# Margin comments on the critical piezoelectric field for a quarter turn of the easy axis

**1. The result with its sign.** A thin magnetic film is bonded to a piezoelectric substrate. The in-plane axes $x$ and $y$ are the substrate axes with coefficients $d_{31}$ and $d_{32}$, and $z$ is the film normal. The electric field $E$ lies along $z$ and counts as positive along the poling direction. The film has a uniaxial in-plane anisotropy $K>0$ with easy axis $x$. The easy axis moves from $x$ to $y$ when the field passes

$$E_c=-\frac{2(1+\nu)K}{3\lambda_s Y\,(d_{31}-d_{32})},\qquad |E_c|=\frac{2(1+\nu)K}{3|\lambda_s|\,Y\,|d_{31}-d_{32}|}.$$

Here $Y$ is Young's modulus of the film, $\nu$ its Poisson ratio and $\lambda_s$ its saturation magnetostriction. The signed form says which polarity works: the one for which $\lambda_s(d_{31}-d_{32})E$ is negative.

**2. What $K$ means.** The magnetisation is uniform and lies in the plane at an angle $\varphi$ from $x$, so its unit vector is $\mathbf m=(\cos\varphi,\sin\varphi,0)$. At $E=0$ the energy density of the bonded film is $K\sin^2\varphi$ plus a constant. This $K$ is the whole in-plane anisotropy of the bonded film at zero field, whatever its origin. A convention with $\tfrac{1}{2}K\sin^2\varphi$ would halve the numerator of $E_c$.

**3. What "perfectly strained" means.** The field changes the in-plane strains of the film by

$$\Delta\varepsilon_{xx}=d_{31}E,\qquad \Delta\varepsilon_{yy}=d_{32}E,\qquad \Delta\varepsilon_{xy}=0.$$

The substrate dictates these strains, and they do not change when the magnetisation turns. The top surface is free, so the stresses $\sigma_{zz}$, $\sigma_{xz}$ and $\sigma_{yz}$ vanish in the uniform film. The thickness strain $\varepsilon_{zz}$ is therefore not dictated. It adjusts itself.

**4. What $\lambda_s$ means.** An unconstrained piece of the film, magnetised along $\mathbf m$, takes the strain

$$\varepsilon^m_{ij}=\tfrac32\lambda_s\left(m_im_j-\tfrac13\delta_{ij}\right).$$

Along $\mathbf m$ this equals $\lambda_s$, across $\mathbf m$ it equals $-\lambda_s/2$, and its trace is zero. For in-plane magnetisation the components are

$$\varepsilon^m_{xx}=\tfrac32\lambda_s\left(\cos^2\varphi-\tfrac13\right),\quad \varepsilon^m_{yy}=\tfrac32\lambda_s\left(\sin^2\varphi-\tfrac13\right),\quad \varepsilon^m_{xy}=\tfrac32\lambda_s\sin\varphi\cos\varphi,\quad \varepsilon^m_{zz}=-\tfrac12\lambda_s.$$

## First derivation: minimise the elastic energy

**5. The energy to be minimised.** Elastic energy is stored by the departure from the free shape, $e_{ij}=\varepsilon_{ij}-\varepsilon^m_{ij}$, and not by the total strain. For an isotropic solid its density is

$$u=\tfrac12\Lambda\,(e_{xx}+e_{yy}+e_{zz})^2+\mu\sum_{ij}e_{ij}^2,\qquad \mu=\frac{Y}{2(1+\nu)},\qquad \Lambda=\frac{Y\nu}{(1+\nu)(1-2\nu)}.$$

The shears $e_{xz}$ and $e_{yz}$ vanish because their stresses do.

**6. The thickness strain.** Setting $\partial u/\partial\varepsilon_{zz}=0$ gives $\Lambda(e_{xx}+e_{yy}+e_{zz})+2\mu e_{zz}=0$, hence

$$e_{zz}=-\frac{\Lambda}{\Lambda+2\mu}\,(e_{xx}+e_{yy})=-\frac{\nu}{1-\nu}\,(e_{xx}+e_{yy}).$$

This is a minimum, since $\Lambda+2\mu>0$ for a stable solid. Inserting it leaves

$$u=\mu\left(e_{xx}^2+e_{yy}^2+2e_{xy}^2\right)+\frac{\mu\nu}{1-\nu}\,(e_{xx}+e_{yy})^2 .$$

**7. Why the factor $1-\nu$ drops out.** The in-plane sum is

$$e_{xx}+e_{yy}=\varepsilon_{xx}+\varepsilon_{yy}-\tfrac32\lambda_s\left(1-\tfrac23\right)=\varepsilon_{xx}+\varepsilon_{yy}-\tfrac12\lambda_s .$$

It does not contain $\varphi$. The second term of $u$, which carries $1-\nu$, is the same for every direction of the magnetisation and exerts no torque.

**8. Why the term in $\lambda_s^2$ drops out.** With the principal strain axes along $x$ and $y$, the first bracket in $u$ expands to

$$\varepsilon_{xx}^2+\varepsilon_{yy}^2-2\left(\varepsilon_{xx}\varepsilon^m_{xx}+\varepsilon_{yy}\varepsilon^m_{yy}\right)+\left[(\varepsilon^m_{xx})^2+(\varepsilon^m_{yy})^2+2(\varepsilon^m_{xy})^2\right].$$

The last bracket is

$$\tfrac94\lambda_s^2\left[(\cos^2\varphi+\sin^2\varphi)^2-\tfrac23+\tfrac29\right]=\tfrac54\lambda_s^2 .$$

The clamped film thus stores energy by being held away from its free shape, but the amount is independent of direction. The shear $\varepsilon^m_{xy}$ is needed for this: without it a false term in $\sin^2\varphi\cos^2\varphi$ would remain.

**9. The term that survives.** The cross term contributes

$$-2\mu\left(\varepsilon_{xx}\varepsilon^m_{xx}+\varepsilon_{yy}\varepsilon^m_{yy}\right)=\text{const}-3\mu\lambda_s(\varepsilon_{xx}-\varepsilon_{yy})\cos^2\varphi .$$

With $\cos^2\varphi=1-\sin^2\varphi$ the elastic energy becomes

$$u(\varphi)=\text{const}+C\,(\varepsilon_{xx}-\varepsilon_{yy})\sin^2\varphi,\qquad C=3\mu\lambda_s=\frac{3\lambda_sY}{2(1+\nu)} .$$

**10. Strain present before the field.** Let the bonded film carry a strain difference $\delta_0$ at $E=0$, with principal axes $x$ and $y$. Then $\varepsilon_{xx}-\varepsilon_{yy}=\delta_0+(d_{31}-d_{32})E$. The part $C\delta_0\sin^2\varphi$ exists at zero field and is already counted in $K$. Adding the remaining part to $K\sin^2\varphi$ gives the total

$$U(\varphi)=\text{const}+K_{\rm eff}\sin^2\varphi,\qquad K_{\rm eff}=K+\frac{3\lambda_sY(d_{31}-d_{32})E}{2(1+\nu)} .$$

**11. From energy to threshold.** For $K_{\rm eff}>0$ the minima lie at $\varphi=0$ and $\pi$, so $x$ is easy. For $K_{\rm eff}<0$ they lie at $\varphi=\pm\pi/2$, so $y$ is easy. The change occurs at $K_{\rm eff}=0$, and solving this for $E$ gives the $E_c$ of comment 1. This completes the first derivation.

## Second derivation: a closed cycle of work

**12. The idea.** This route writes down no elastic energy and minimises nothing. It uses Hooke's law for the stress and the fact that a reversible isothermal cycle takes in no net work. The system is the film alone, and all work is counted per unit volume. A magnetic torque holds or turns the magnetisation, and the substrate stretches the film.

**13. The four steps.** Start at $E=0$ with $\varphi=0$.

1. Raise the field to $E$ with the magnetisation held at $0$. The substrate does work $W(0)$ on the film.
2. Turn the magnetisation to $\varphi$ at fixed $E$. The torque does work $R_E(\varphi)$. The in-plane strains stay fixed and the top surface is free, so no mechanical work is done.
3. Lower the field to zero with the magnetisation held at $\varphi$. The substrate does work $-W(\varphi)$.
4. Turn the magnetisation back at zero field. The torque does work $-K\sin^2\varphi$.

The sum vanishes, so

$$R_E(\varphi)=K\sin^2\varphi+W(\varphi)-W(0).$$

The anisotropy under strain follows from how the stretching work depends on the direction in which the magnetisation is held.

**14. Hooke's law in sum and difference.** With $\sigma_{zz}=0$ the in-plane law reads

$$e_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{Y},\qquad e_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{Y}.$$

Adding and subtracting the two lines separates them:

$$\sigma_{xx}+\sigma_{yy}=\frac{Y}{1-\nu}\,(e_{xx}+e_{yy}),\qquad \sigma_{xx}-\sigma_{yy}=\frac{Y}{1+\nu}\,(e_{xx}-e_{yy}).$$

The factor $1+\nu$ in the result belongs to the difference of the two normal stresses.

**15. The part of the stress that knows the direction.** From comment 4, $\varepsilon^m_{xx}+\varepsilon^m_{yy}=\lambda_s/2$ and $\varepsilon^m_{xx}-\varepsilon^m_{yy}=\tfrac32\lambda_s\cos2\varphi$. The stress sum is independent of $\varphi$. During the stretch let $\delta$ be the strain difference added by the field, which runs from $0$ to $\delta_E=(d_{31}-d_{32})E$. Then

$$\sigma_{xx}-\sigma_{yy}=\frac{Y}{1+\nu}\left(\delta_0+\delta-\tfrac32\lambda_s\cos2\varphi\right).$$

**16. The work.** The substrate does the work

$$W(\varphi)=\int\left(\sigma_{xx}\,d\varepsilon_{xx}+\sigma_{yy}\,d\varepsilon_{yy}\right)=\tfrac12\int(\sigma_{xx}+\sigma_{yy})\,d(\varepsilon_{xx}+\varepsilon_{yy})+\tfrac12\int(\sigma_{xx}-\sigma_{yy})\,d\delta .$$

A shear stress $\sigma_{xy}$ is present when $\varphi$ is oblique, but it does no work because $\varepsilon_{xy}$ does not change. In the difference $W(\varphi)-W(0)$ every part without $\varphi$ cancels, including $\delta_0$. What remains is

$$W(\varphi)-W(0)=\tfrac12\,\frac{Y}{1+\nu}\,\tfrac32\lambda_s\,(1-\cos2\varphi)\,\delta_E=\frac{3\lambda_sY}{2(1+\nu)}\,(d_{31}-d_{32})E\,\sin^2\varphi .$$

**17. The threshold from the cycle.** The work needed to turn the magnetisation away from $x$ is therefore

$$R_E(\varphi)=\left[K+\frac{3\lambda_sY(d_{31}-d_{32})E}{2(1+\nu)}\right]\sin^2\varphi .$$

While the bracket is positive, every departure from the $x$ axis costs work. When it is negative, every departure releases work, and most is released at $\varphi=\pm\pi/2$. The bracket vanishes at

$$E_c=-\frac{2(1+\nu)K}{3\lambda_sY(d_{31}-d_{32})},$$

which completes the second derivation.

## What each route assumes

**18. Premises common to both.**

- The film is elastically isotropic and linear, with isotropic magnetostriction.
- The magnetisation is uniform, of fixed length, and stays in the plane.
- The substrate strain is linear in $E$, reaches the film in full and does not react to the film.
- The principal axes of the added strain coincide with the easy and hard axes of $K\sin^2\varphi$.
- The constants $Y$, $\nu$ and $\lambda_s$ do not change with the field.

**19. Premises of the energy route.** It takes the stored energy to be quadratic in the departure from the free shape, and it lets the thickness strain settle at the minimum. It takes any strain present at $E=0$ to have principal axes $x$ and $y$, so that this strain can be counted in $K$.

**20. Premises of the cycle route.** It takes all four steps to be reversible and at one temperature, so $Y$ and $\nu$ are isothermal constants. It needs the stress as a function of strain and direction, but no expression for the stored energy. A stress that is present at $E=0$ and does not depend on $\varphi$ cancels, whatever its principal axes, provided that the zero-field anisotropy is $K\sin^2\varphi$.

**21. In what sense the routes are independent.** They share the free strain of comment 4 and the elastic constants, so an error in those inputs would pass through both. They differ in the step that yields the torque: a minimised energy in one, a balance of work in the other.

## Gaps around the formula

**22. Where $1+\nu$ goes in a stretched bar.** Let a bar be pulled along $x$ with free sides. Its imposed strains are $\varepsilon$ along $x$ and $-\nu\varepsilon$ along $y$, so the strain difference is $(1+\nu)\varepsilon$. Inserted in comment 9 this gives the anisotropy $\tfrac32\lambda_sY\varepsilon$, without $1+\nu$. The bar formula and the film formula agree once the difference of strains is used in both. Putting $Y(d_{31}-d_{32})E$ for the stress difference in the film would make the threshold too small by the factor $1+\nu$.

**23. The threshold as a stress.** At $E_c$ the field has changed $\sigma_{xx}-\sigma_{yy}$, at fixed $\varphi$, by

$$\frac{Y}{1+\nu}\,(d_{31}-d_{32})E_c=-\frac{2}{3}\,\frac{K}{\lambda_s}.$$

The elastic constants have cancelled. They set how much field is needed to reach this stress, not the stress itself.

**24. The axis turns, but in which sense does the magnetisation turn?** In terms of $E_c$ the anisotropy is $K_{\rm eff}=K(1-E/E_c)$. Past the threshold the states $+\pi/2$ and $-\pi/2$ have equal energy, so the strain does not choose between them. A magnetic induction $B$ applied along $+y$ does. With saturation magnetisation $M_s$ the energy is

$$U=K_{\rm eff}\sin^2\varphi-M_sB\sin\varphi,\qquad \frac{dU}{d\varphi}=2\cos\varphi\left(K_{\rm eff}\sin\varphi-\tfrac{1}{2}M_sB\right).$$

For $K_{\rm eff}>\tfrac{1}{2}M_sB$ the minimum that starts near $x$ obeys $\sin\varphi=\tfrac{1}{2}M_sB/K_{\rm eff}$. It reaches $\pi/2$ when $K_{\rm eff}=\tfrac{1}{2}M_sB$, which means at the field

$$E_B=E_c\left(1-\frac{1}{2}\,\frac{M_sB}{K}\right)\qquad \left(0<\tfrac{1}{2}M_sB<K\right).$$

The bias selects the sense of rotation and completes the quarter turn before $E_c$ is reached.

**25. A model with numbers.** The model has the layout of a Terfenol-D film on PMN-PT, but its parameters are assumed and its results are not properties of those materials. The assumed film values are $K$ = 10 kJ/m³, $\lambda_s$ = 0.001, $Y$ = 50 GPa and $\nu$ = 0.3. The assumed substrate values are $d_{31}$ = −1500 pm/V, $d_{32}$ = 500 pm/V and a thickness of 0.3 mm.

The formula gives $E_c$ = 86.7 kV/m, or 26 V across the substrate. The sign is positive because $\lambda_s>0$ and $d_{31}<d_{32}$. The added strain difference at threshold is −1.73 × 10⁻⁴, and the added stress difference is −6.67 MPa.

| Field | $E$ (kV/m) | $K_{\rm eff}$ (kJ/m³) | Easy axis |
|---|---|---|---|
| $-E_c$ | −86.7 | 20 | $x$ |
| $0$ | zero | 10 | $x$ |
| $E_c/2$ | 43.3 | 5 | $x$ |
| $E_c$ | 86.7 | zero | none |
| $2E_c$ | 173 | −10 | $y$ |

The first row shows the cost of the wrong polarity: the original easy axis becomes twice as strong. The last row shows that $2E_c$ makes $y$ as strong an easy axis as $x$ was at zero field.

With an assumed $M_s$ = 800 kA/m and an assumed bias of 5 mT along $+y$, the quarter turn is complete at $E_B$ = 69.3 kV/m.

Comment 24, where a bias along $+y$ selects the sense of rotation, is illustrated by the equilibrium angle $\varphi$ against $E$ for three values of $B$, with $K$ = 10 kJ/m³, $M_s$ = 800 kA/m and the other film and substrate parameters of the model held fixed. The magnetisation turns continuously towards $+y$ and completes the quarter turn at a kink, the field $E_B$. The stronger the bias, the further this kink lies below $E_c$.

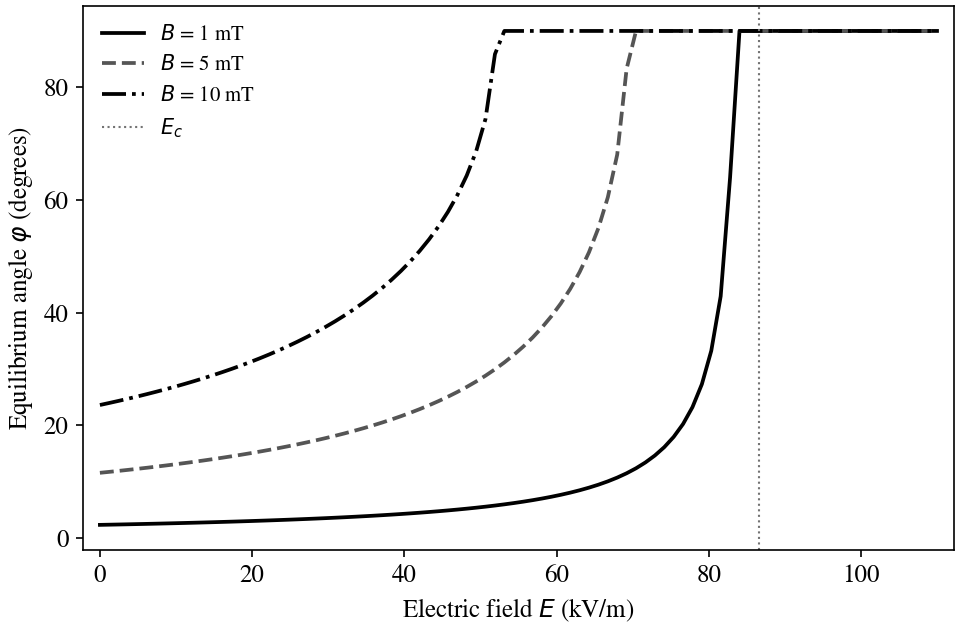

